\section*{Flexural phonons under tension: which mean speed?}

\textbf{Model.} A large graphene-like sheet of area $L_xL_y$ has mass density $\rho$ per area, bending stiffness $\kappa$, and tensions $\tau_x>\tau_y>0$ along its axes. Its out-of-plane displacement obeys the linear membrane equation, so
\begin{equation}
\omega^2=\frac{\tau_xk_x^2+\tau_yk_y^2+\kappa k^4}{\rho}.
\end{equation}
Premise for the tensioned sheet: $\kappa k^2\ll\tau_y$ for the thermally excited modes. Then $E=\hbar v(\theta)k$ with
\begin{equation}
v(\theta)^2=v_x^2\cos^2\theta+v_y^2\sin^2\theta,\qquad v_{x,y}=\sqrt{\tau_{x,y}/\rho}.
\end{equation}
The flexural branch alone is counted ($g=1$), and $k$ integrals run to infinity. Phonon number is not conserved; minimising $F$ with respect to it gives $\mu=0$. Zero-point energy is dropped. Angle brackets denote the uniform mean over directions.

\subsection*{Wrong attempt (its result is false)}

Take the linear mean of the speed,
\begin{equation}
\bar v=\frac1{2\pi}\int_0^{2\pi}v(\theta)\,d\theta=\frac{2v_x}{\pi}\,\mathrm E(m),\qquad m=1-\frac{v_y^2}{v_x^2},
\end{equation}
where $\mathrm E(m)=\int_0^{\pi/2}\sqrt{1-m\sin^2\theta}\,d\theta$. Treat the sheet as isotropic with this speed. The number of modes below $E$ is then
\begin{equation}
N_{\rm wrong}(E)=\frac{L_xL_y}{4\pi\hbar^2}\,\frac{E^2}{\bar v^{\,2}},
\label{faulty}
\end{equation}
and the heat capacity per area follows as
\begin{equation}
c_{\rm wrong}=\frac{3\zeta(3)k_B^3T^2}{\pi\hbar^2\,\bar v^{\,2}}.
\qquad\text{(wrong)}
\end{equation}

\subsection*{Symptom}

With periodic boundaries, $k_x=2\pi n_x/L_x$ and $k_y=2\pi n_y/L_y$, so
\begin{equation}
\omega^2=4\pi^2\left[\left(\frac{v_xn_x}{L_x}\right)^2+\left(\frac{v_yn_y}{L_y}\right)^2\right].
\end{equation}
Double $v_x$ and $L_x$ together: every frequency stays put, hence so does the total heat capacity. The wrong result gives $C\propto L_xL_y/\bar v^{\,2}$. Starting from $v_x=v_y$, this changes by the factor 0.841. One spectrum has received two heat capacities.

\subsection*{Faulty line}

Equation~(\ref{faulty}). At fixed $E$, direction $\theta$ contributes modes up to $k=E/\hbar v(\theta)$, and their number goes as $k^2$. The count therefore needs $\langle v^{-2}\rangle$, not $\bar v^{\,-2}$. In three dimensions the same argument needs $\langle v^{-3}\rangle$. If there are several branches, these means are added branch by branch.

\subsection*{Mended derivation}

\textbf{Gapless case, general.} Let $E=A(\hat n)k^s$ in $d$ dimensions, with $A,s>0$, volume $V$, degeneracy $g$ and $p=d/s$. With the solid angle $S_d=2\pi^{d/2}/\Gamma(d/2)$,
\begin{equation}
N(E)=BE^p,\qquad B=\frac{gVS_d}{d(2\pi)^d}\,\langle A^{-d/s}\rangle .
\end{equation}
The density of states is $N'(E)=pBE^{p-1}$, so
\begin{equation}
U=\int_0^\infty\frac{E\,N'(E)\,dE}{e^{E/k_BT}-1}
=pB\,\Gamma(1+p)\zeta(1+p)(k_BT)^{1+p}.
\end{equation}
For the free energy, integrate by parts; the boundary terms vanish for $p>0$:
\begin{equation}
F=k_BT\int_0^\infty N'(E)\ln\!\left(1-e^{-E/k_BT}\right)dE
=-\int_0^\infty\frac{N(E)\,dE}{e^{E/k_BT}-1}=-\frac sd\,U .
\end{equation}
At fixed $V$ and $A$,
\begin{equation}
C=\left(1+\frac ds\right)\frac UT\propto T^{d/s}.
\end{equation}
Check with photons: $d=3$, $s=1$, $g=2$, $A=\hbar c$ give $U/V=\pi^2(k_BT)^4/15(\hbar c)^3$.

\textbf{Tensioned sheet.} Here $d=2$, $s=1$, $A=\hbar v(\theta)$. The mean is
\begin{equation}
\langle v^{-2}\rangle=\frac1{2\pi}\int_0^{2\pi}\frac{d\theta}{v_x^2\cos^2\theta+v_y^2\sin^2\theta}=\frac1{v_xv_y},
\end{equation}
hence
\begin{equation}
\boxed{\,c=\frac{3\zeta(3)k_B^3T^2}{\pi\hbar^2\,v_xv_y}\,},\qquad F=-\tfrac12U .
\end{equation}
Now $C\propto L_xL_y/(v_xv_y)$, which passes the doubling test.

\textbf{Tension-free sheet.} For $\tau_x=\tau_y=0$ the bending term rules: $s=2$, $A=\hbar\sqrt{\kappa/\rho}$, and
\begin{equation}
c=\frac{\pi k_B^2T}{12\hbar}\sqrt{\frac{\rho}{\kappa}},\qquad F=-U .
\end{equation}
$A$ has no direction dependence here, so no choice of mean arises.

\textbf{Gapped case.} Let $E=\Delta+\hbar^2k^2/2m_*$ with $\Delta>0$ and $\lambda_T=\sqrt{2\pi\hbar^2/m_*k_BT}$. Expanding the Bose factor in powers of $e^{-E/k_BT}$ and integrating each Gaussian gives
\begin{equation}
n=g\lambda_T^{-d}\,\mathrm{Li}_{d/2}\!\left(e^{-\Delta/k_BT}\right).
\end{equation}
For $k_BT\ll\Delta$ keep the first power. Then $U/V=g\lambda_T^{-d}(\Delta+\tfrac d2k_BT)e^{-\Delta/k_BT}$. With $a=\Delta/k_BT$ and $\Delta$, $m_*$ independent of $T$,
\begin{equation}
\frac CV=gk_B\lambda_T^{-d}e^{-a}\left[a^2+d\,a+\frac d2\left(\frac d2+1\right)\right]
\propto T^{d/2-2}e^{-\Delta/k_BT}
\end{equation}
to leading order in $1/a$.

A uniform elastic coupling to a rigid support gaps the tensioned sheet: $E^2=\Delta^2+\hbar^2v(\theta)^2k^2$. At small $k$ this is the quadratic form with $m_*(\theta)=\Delta/v(\theta)^2$. The density for $k_BT\ll\Delta$ contains $\langle m_*\rangle=\Delta\langle v^{-2}\rangle$:
\begin{equation}
n\simeq\frac{\Delta\,k_BT}{2\pi\hbar^2v_xv_y}\,e^{-\Delta/k_BT}.
\end{equation}
The same inverse-square mean enters, and the linear mean would spoil this result by the same factor.

\subsection*{Size of the error}

Dividing the two heat capacities,
\begin{equation}
\frac{c_{\rm wrong}}{c}=\frac{v_xv_y}{\bar v^{\,2}}<1\qquad(v_x\ne v_y).
\end{equation}
The inequality is Jensen's: $v^{-2}$ is strictly convex for $v>0$, so $\langle v^{-2}\rangle>\bar v^{\,-2}$. The slip makes the sheet too stiff.

Assumed model parameters: $\rho=$ 0.0008 g/m$^2$, $\kappa=$ 1.5 eV, $\tau_x=$ 9 N/m, $\tau_y=$ 1 N/m. The temperature is 0.2 K.

\begin{center}
\begin{tabular}{lcc}
 & wrong & mended\\ \hline
speed entering $c$ (m/s) & 2378 & 1936\\
$c/k_B$ per $\mu$m$^2$ & 139 & 210
\end{tabular}
\end{center}

The mended speed is $\sqrt{v_xv_y}$, with $v_x=$ 3354 m/s and $v_y=$ 1118 m/s. The ratio $c_{\rm wrong}/c$ is 0.663: the wrong value is too low by 33.7\,\%. Since $U$, $F$ and $S$ carry the same factor $\langle v^{-2}\rangle$, they err by the same fraction, independent of $T$ within the linear dispersion.

The plot below shows $c_{\rm wrong}/c$ against the speed ratio $v_x/v_y$, the only parameter on which it depends; the vertical line marks the sheet of the table. The two results agree for the isotropic sheet, and the wrong one falls ever further behind as the anisotropy grows, down to a fraction 0.239 of the mended value at $v_x/v_y=10$.

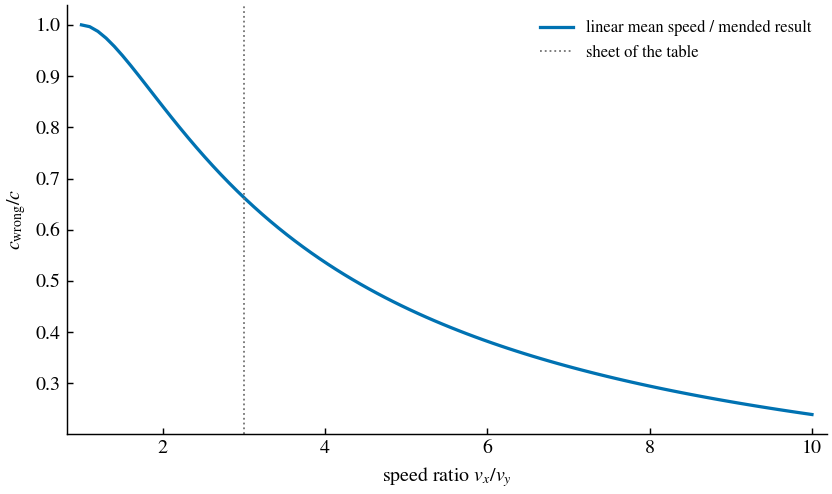

Premise check: in the soft direction, at $k=10k_BT/\hbar v_y$, the ratio $\kappa k^2/\tau_y$ is 0.0132.